# Finding a resonance from below

Three polarizabilities of LiH are back, for a field along the bond at 0, 0.05 and 0.10 hartree. They are full coupled-cluster values in a minimal basis, at a bond length of 1.60 Å. All three frequencies lie below the first resonance that this field can excite. I want to know where that resonance is, using only the way the points rise.

My trial form is one transition on top of a constant:

$$\alpha_{zz}(\omega)=C+S\,\frac{\omega_1^2}{\omega_1^2-\omega^2}$$

Here $\omega_1$ is the pole position, $S$ is the pole's part of the static value, and $C$ stands for all the other transitions.

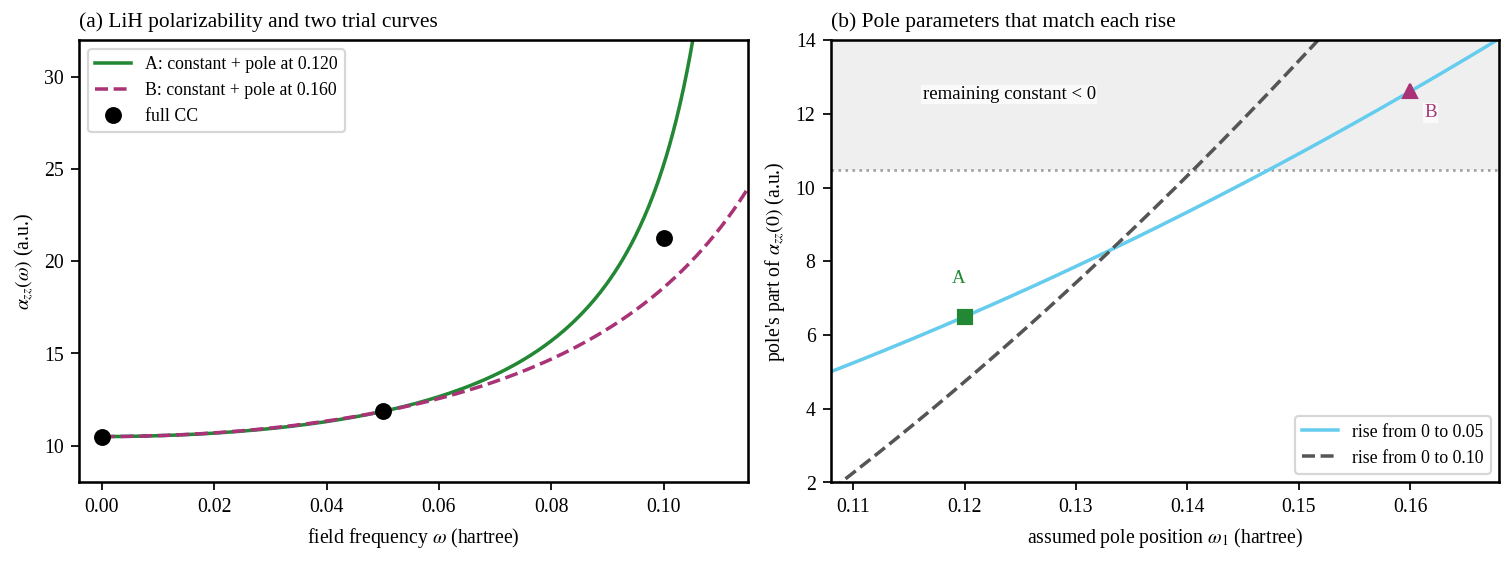

In (a), the green and magenta curves share the first two points and part only afterwards. A near, weak pole and a distant, strong one produce the same early rise. The third point falls between them, so within this form the pole lies between their two positions.

## A ceiling from two points

Something in (b) surprises me. Follow the light blue line, which uses only the first two points, up to the dotted line. There the pole supplies the whole static polarizability and $C$ is zero. Further right, $C$ would be negative, but every excited state contributes positively to the static polarizability of a ground state. So the first two points alone put a ceiling of about 0.147 hartree on $\omega_1$, and curve B is ruled out before the third point is consulted.

The ceiling doesn't depend on there being only one pole. If every transition lay above it, each would rise by too small a fraction of its static part, and so would their sum. The dashed line meets the dotted one further left, so the third point lowers the ceiling.

## The crossing, and a quick sum

Only where the two lines in (b) cross does one pole match both rises. I mark the position and height of that point in pencil, then check the position without the graph. The rises are 1.365 and 10.753 a.u., with a ratio $R=7.88$. A purely quadratic rise would give 4; the excess measures how near the pole is. $S$ and $C$ drop out of the ratio:

$$R=4\,\frac{\omega_1^2-0.0025}{\omega_1^2-0.01}
\quad\Rightarrow\quad
\omega_1^2=0.01\,\frac{R-1}{R-4}=\frac{0.0688}{3.88}=0.0177$$

That gives $\omega_1\approx0.133$ hartree, or 3.6 eV, in line with my pencil mark.

The height carries a second hidden quantity. For one transition, $S=2r/\omega_1$, where $r$ is the squared transition moment along the bond. Multiplying the crossing's height by its position and halving gives $r\approx0.55$ bohr².

Three points and three parameters always leave a perfect fit, so the test has to come from elsewhere. The excited states of the same Hamiltonian put the lowest bright pole at 0.1329 hartree, with $r=0.545$ bohr². The curve's shape had located a state that none of the three frequencies reached.

The small overshoot has a cause. The other transitions are not quite constant: they add about 0.014 a.u. to the first rise and 0.06 to the second. That is 1% of the first but only about half a percent of the second, so $R$ comes out slightly low and the pole seems slightly too far away.

Before I reuse these numbers: the basis is far too small to predict a measured polarizability. With aug-cc-pVDZ, the static value from coupled cluster with single and double excitations is 26.1 a.u., about two and a half times the first point here. The pole moves much less, staying between 3.48 and 3.64 eV from cc-pVDZ to aug-cc-pVTZ.

Next time I choose frequencies, I'll put one well up the slope. Near $\omega=0$, position and strength are almost interchangeable; closer to the pole, the curvature separates them.